# Transconductance of a ballistic nanotube

**Problem.** A transistor's channel is a semiconducting carbon nanotube with two equivalent valleys ($g_v=2$). One spin-degenerate subband conducts without scattering, reflection or tunnelling. At $T=300$ K and $V_{DS}=0.4$ V, the source Fermi level $E_{FS}$ lies 50 meV above the subband edge $E_{top}$ at the top of the barrier. The source is grounded, and the gate alone controls the barrier.

(a) Find the current, the transconductance $g_m=\partial I/\partial V_G$ and its upper limit when the barrier follows the gate one to one.

(b) Find $g_m$ for a model tube with an assumed parabolic mass $m^*=0.05\,m_e$ and an assumed gate capacitance per length $C_G=1000$ pF/m.

**Student:** Part (a) gives no mass. Lighter electrons are faster, so how can I get a current?

**Lecturer:** Count the right-moving states at the barrier top, which the source fills with its Fermi function $f$. Including spin, there are $2g_v\,dk/2\pi$ per length, each with velocity $v=\hbar^{-1}dE/dk$. With $q>0$ the elementary charge and $E(k)$ rising without bound,

$$I_+=\frac{g_vq}{\pi}\int_0^\infty vf\,dk=\frac{2g_vq}{h}\int_{E_{top}}^\infty f\,dE=\frac{2g_vqk_BT}{h}\ln(1+e^\eta),$$

where $\eta=(E_{FS}-E_{top})/k_BT$. The velocity cancels against the density of states, taking the mass with it.

**Student:** You forgot the electrons from the drain.

**Lecturer:** Their current has the same form, with $\eta-qV_{DS}/k_BT$ replacing $\eta$. Here $k_BT=25.9$ meV and $\eta=1.93$, so it is a fraction 6.4 × 10⁻⁷ of $I_+$. We take the drain as saturated, meaning that we drop these electrons:

$$I=4.01\ \mu\mathrm{A}\times2.07=8.29\ \mu\mathrm{A}.$$

One-to-one control means $dE_{top}=-q\,dV_G$, hence $d\eta/dV_G=q/k_BT$ and

$$\boxed{g_m=\frac{2g_vq^2/h}{1+e^{-\eta}}}$$

The upper limit, approached as $\eta\to\infty$, is $2g_vq^2/h=4q^2/h=155\ \mu\mathrm{S}$. At our bias,

$$g_m=155\ \mu\mathrm{S}\times0.874=135\ \mu\mathrm{S}.$$

**Student:** I distrust one-to-one control. The added electrons must push the barrier back up.

**Lecturer:** That is part (b). With $n$ electrons per length and a constant $E_0$,

$$E_{top}=E_0-qV_G+\frac{q^2n}{C_G}.$$

Define the quantum capacitance per length, $C_Q=-q^2\,\partial n/\partial E_{top}$. Differentiation gives

$$dE_{top}=-\beta q\,dV_G,\qquad \beta=\frac{C_G}{C_G+C_Q}.$$

The boxed result is therefore multiplied by $\beta$. Part (a) is the quantum-capacitance limit, $C_Q/C_G\to0$.

**Student:** And how close is our tube to that limit?

**Lecturer:** Put $k=k_0u$, with $k_0=\sqrt{2m^*k_BT}/\hbar=0.184\ \mathrm{nm}^{-1}$. The right-movers give

$$n=\frac{g_vk_0}{\pi}\int_0^\infty\frac{du}{1+e^{u^2-\eta}},$$

$$C_Q=\frac{g_vq^2k_0}{\pi k_BT}\int_0^\infty\frac{du}{4\cosh^2[(u^2-\eta)/2]}.$$

Numerical integration yields $C_Q=727\ \mathrm{pF/m}\times0.374=272\ \mathrm{pF/m}$. For the model tube, $\beta=0.786$ and $g_m=106\ \mu\mathrm{S}$.

**Student:** So the mass matters after all!

**Lecturer:** Through $\beta$, yes. At fixed $\eta$ and $T$, $C_Q\propto\sqrt{m^*}$, so quadrupling the mass doubles $C_Q$ and lowers $g_m$ to $87.7\ \mu\mathrm{S}$. But $\beta$ and $1/(1+e^{-\eta})$ both lie below one. For this single subband, $g_m$ stays below $2g_vq^2/h$ whatever the mass or gate capacitance.

The transconductance $g_m$ is plotted against $E_{FS}-E_{top}$ at $T=300$ K, for one-to-one control and for the model tube with $C_G=1000$ pF/m and either $m^*=0.05\,m_e$ or four times that mass. With one-to-one control, $g_m$ reaches half its limit when the Fermi level meets the subband edge, and levels off toward $155\ \mu\mathrm{S}$ a few $k_BT$ higher. The factor $\beta$ holds both model curves below this one, the heavier tube's more so.

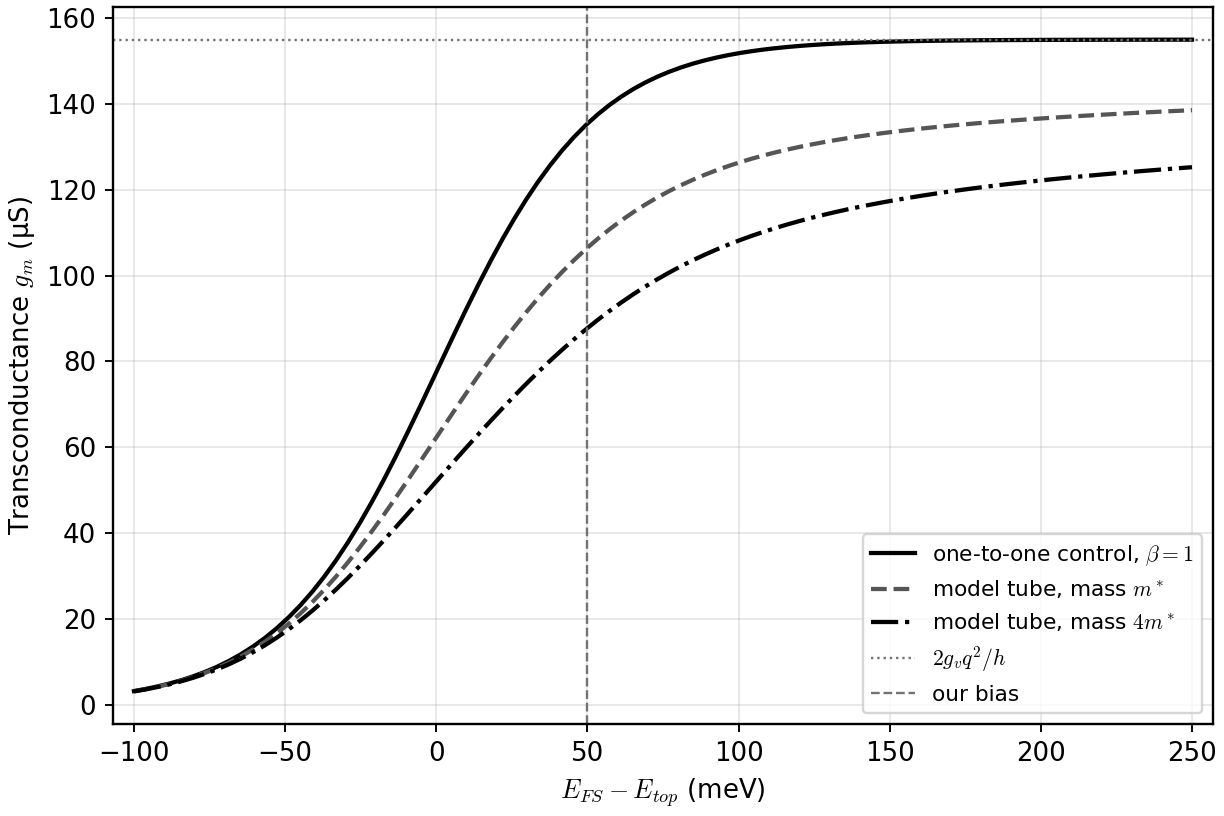

